# Mobile charge and the two equivalent thicknesses of a wire

**Student:** I want to replace a gate-all-around wire by a double-gate film. Why can't one film thickness represent it?

**Lecturer:** Fix the model first. The wire is an infinitely long cylinder of radius $R$ and permittivity $\varepsilon$, with its surface at a uniform potential. It contains ionised acceptors, treated as a uniform, continuous density $N$. The film is laterally unbounded, with thickness $t$, the same $\varepsilon$ and $N$, and two gates at equal potential. Let $q$ be the elementary charge, $Q$ the magnitude of the semiconductor charge per gated area, and $\Delta\psi$ the surface potential minus the centre potential $\psi_0$.

Now assume full depletion, meaning no mobile carriers. Poisson's equation is $\nabla^2\psi=qN/\varepsilon$. With $r$ measured from the axis and $x$ from the midplane, it gives

$$\text{wire:}\quad \psi-\psi_0=\frac{qNr^2}{4\varepsilon},\qquad \Delta\psi=\frac{qNR^2}{4\varepsilon},\qquad Q=\frac{qNR}{2},$$

$$\text{film:}\quad \psi-\psi_0=\frac{qNx^2}{2\varepsilon},\qquad \Delta\psi=\frac{qNt^2}{8\varepsilon},\qquad Q=\frac{qNt}{2}.$$

Matching $Q$ requires $t_Q=R$, which is twice the area of the wire's cross-section divided by its perimeter. Matching $\Delta\psi$ requires $t_\psi=\sqrt2\,R$. The film of thickness $t_Q$ has half the drop of the wire.

**Student:** But a conducting channel contains electrons, and you removed them. Where did the argument use that?

**Lecturer:** In taking the charge density to be uniform. That made the charge a density times an area, it made both potentials parabolic, and it let the density cancel from both matching conditions. Electrons follow the potential, so their density is not uniform.

Restore them as a classical Boltzmann gas in equilibrium at temperature $T$, still omitting holes:

$$n=n_0e^{u},\qquad u=\frac{\psi-\psi_0}{V_T},\qquad V_T=\frac{k_BT}{q}.$$

**Student:** Now the answer depends on bias. At which biases do you compare the two bodies?

**Lecturer:** At equal centre density $n_0$, which means equal centre potential relative to the Fermi level. All the corrections below belong to that convention. Define

$$a=\frac{qNR^2}{4\varepsilon V_T},\qquad \eta=\frac{n_0}{N},$$

and let $s$ be $r/R$ in the wire and $x/R$ in the film. Poisson's equation becomes

$$u''+\frac{m}{s}\,u'=4a\,(1+\eta e^{u}),\qquad u(0)=u'(0)=0, \tag{1}$$

with $m=1$ for the wire and $m=0$ for the film. The wire's surface lies at $s=1$ and the film's at $s=h=t/(2R)$. By Gauss's law $Q=\varepsilon V_Tu'/R$ at the surface. Write $U_w$ and $U_f$ for the two drops in units of $V_T$.

**Student:** Equation (1) is nonlinear. Are you going to assume that the drop is small compared with $V_T$?

**Lecturer:** No. I expand in $\eta$ and keep all powers of $a$, on the premise that $\eta e^u\ll1$ throughout the body. To first order in $\eta$, the exponent may be replaced by the depletion solution. In the wire that is $u=as^2$, so

$$e^{u}\to\sum_k w_ks^{2k},\qquad w_k=\frac{a^k}{k!},$$

with all sums running from $k=0$ to infinity. The left side of (1) is $(su')'/s$. Integrating twice, term by term, gives

$$u'(1)=2a\left[1+\eta\sum_k\frac{w_k}{k+1}\right],\qquad U_w=a\left[1+\eta\sum_k\frac{w_k}{(k+1)^2}\right]. \tag{2}$$

In the film the depletion solution is $u=2as^2$, and the same steps give

$$u'(h)=4ah\left[1+\eta\sum_k\frac{w_k(2h^2)^k}{2k+1}\right],\qquad U_f=2ah^2\left[1+\eta\sum_k\frac{w_k(2h^2)^k}{(k+1)(2k+1)}\right]. \tag{3}$$

**Student:** The unknown $h$ sits inside the sums. How do you solve for it?

**Lecturer:** The sums already carry a factor $\eta$, so the depletion value of $h$ suffices there. For equal charge that value obeys $2h^2=1/2$. Equating the slopes in (2) and (3) gives

$$t_Q=R\,(1+\eta c),\qquad c=\sum_kw_k\left[\frac1{k+1}-\frac{2^{-k}}{2k+1}\right].$$

For equal drop it obeys $2h^2=1$. Equating $U_w$ and $U_f$ and expanding the square root gives

$$t_\psi=\sqrt2\,R\,(1+\eta d),\qquad d=\sum_k\frac{k\,w_k}{2(k+1)^2(2k+1)}.$$

Finally, put $2h=1+\eta c$ into $U_f$ and divide $U_w$ by the result. The wire's drop exceeds that of the charge-matched film by the factor

$$\frac{U_w}{U_f}=2\,(1-\eta g),\qquad g=\sum_kw_k\left[\frac{2k+1}{(k+1)^2}-\frac{2^{-k}}{k+1}\right].$$

**Student:** The $k=0$ term vanishes in all three coefficients. Have you lost the electrons at the centre?

**Lecturer:** That term is a uniform density $n_0$. It replaces $N$ by $N+n_0$ in both bodies and cancels as $N$ did. Every term with $k\ge1$ is positive, so to first order both thicknesses grow and the factor of two shrinks. For small $a$ the $k=1$ terms lead:

$$t_Q\simeq R\left(1+\frac{\eta a}{3}\right),\qquad t_\psi\simeq\sqrt2\,R\left(1+\frac{\eta a}{24}\right),\qquad \frac{U_w}{U_f}-2\simeq-\eta a.$$

The product $\eta a=qn_0R^2/(4\varepsilon V_T)$ does not contain the doping.

**Student:** How large is the correction in a germanium wire?

**Lecturer:** Take $R$ = 10 nm and $T$ = 300 K. Give the wire the bulk static dielectric constant, 16.2 (compiled value, Ioffe Institute). Assume $N$ = 10¹⁸ cm$^{-3}$ and $n_0$ = 5 × 10¹⁶ cm$^{-3}$, so the results are those of this model wire.

Then $a$ = 1.08 and $\eta$ = 0.050. The expansion parameter $\eta e^u$ is largest at the surface, where its leading value is $\eta e^a$ = 0.15. The full sums are $c$ = 0.587, $d$ = 0.0614 and $g$ = 0.925, which give:

| Quantity | Full depletion | First order in $\eta$ | Change |
|---|---|---|---|
| Wire $Q/q$ (cm$^{-2}$) | 5.00 × 10¹¹ | 5.45 × 10¹¹ | +9.0 % |
| Wire $\Delta\psi$ (mV) | 27.9 | 29.8 | +6.8 % |
| $t_Q$ (nm) | 10.00 | 10.29 | +2.9 % |
| $t_\psi$ (nm) | 14.14 | 14.19 | +0.31 % |
| $U_w/U_f$ at equal $Q$ | 2 | 1.91 | −4.6 % |

The relative changes of both thicknesses are smaller than those of the wire's charge and drop. The difference $t_\psi-t_Q$ falls from 4.14 nm to 3.89 nm.

**Student:** You restored the electrons but not the holes. Can you bound those?

**Lecturer:** The right side of (1) is positive, so $u\ge0$ and $n\ge n_0$. The mass-action law for nondegenerate carriers then bounds the hole density:

$$p\le\frac{N_cN_v}{n_0}\,e^{-E_g/k_BT}.$$

Use the bulk gap $E_g$ = 0.66 eV (compiled value, Wing 2021) and assume effective densities of states $N_c=N_v$ = 10¹⁹ cm$^{-3}$. Then $p/N$ is at most 1.6 × 10⁻⁸, far below the electron term $\eta$ that we kept.

**Student:** Then I have one objection left. The electrons bring the two thicknesses closer. Couldn't enough of them make the thicknesses equal?

**Lecturer:** We can settle that without expanding. Call the right side of (1) $F(u)$, multiply the equation by $u'$, and integrate from the centre to the surface. For the wire and the film respectively,

$$\tfrac12u'(1)^2+\int_0^1\frac{u'^2}{s}\,ds=\int_0^{U_w}F\,du,\qquad \tfrac12u'(h)^2=\int_0^{U_f}F\,du.$$

Equal charge per gated area means equal surface slopes. Subtracting therefore leaves

$$\int_{U_f}^{U_w}F\,du=\int_0^1\frac{u'^2}{s}\,ds>0,$$

where the right side is evaluated in the wire and comes from the curvature term $u'/s$. Since $F$ is positive, $U_w>U_f$. At fixed $n_0$ the film's drop increases with its thickness, so the film must be made thicker than $t_Q$ to reach the wire's drop. Hence $t_\psi>t_Q$ for every $n_0$ at which (1) has a finite solution across the wire. The ratios $t_\psi/t_Q=\sqrt2$ and $U_w/U_f=2$ rest on uniform charge, but with Boltzmann electrons at equal centre density there is still no thickness that matches both charge and drop.

How much closer do the electrons bring the two thicknesses? The plot shows $t_Q$ and $t_\psi$ against $n_0$, to first order in $\eta$ and from a numerical solution of (1), for the germanium wire with $R$ = 10 nm, $N$ = 10¹⁸ cm$^{-3}$ and $T$ = 300 K. The gap narrows because $t_Q$ climbs away from $R$ while $t_\psi$ stays near $\sqrt2\,R$, but it remains open, and the first-order lines follow the numerical curves closely over this range.

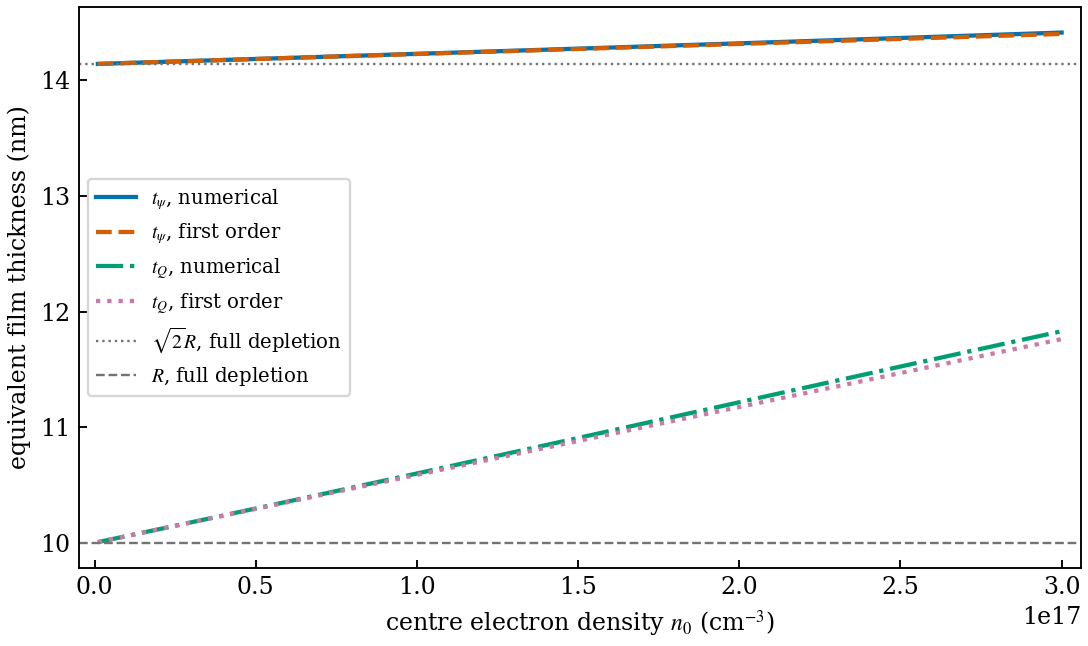

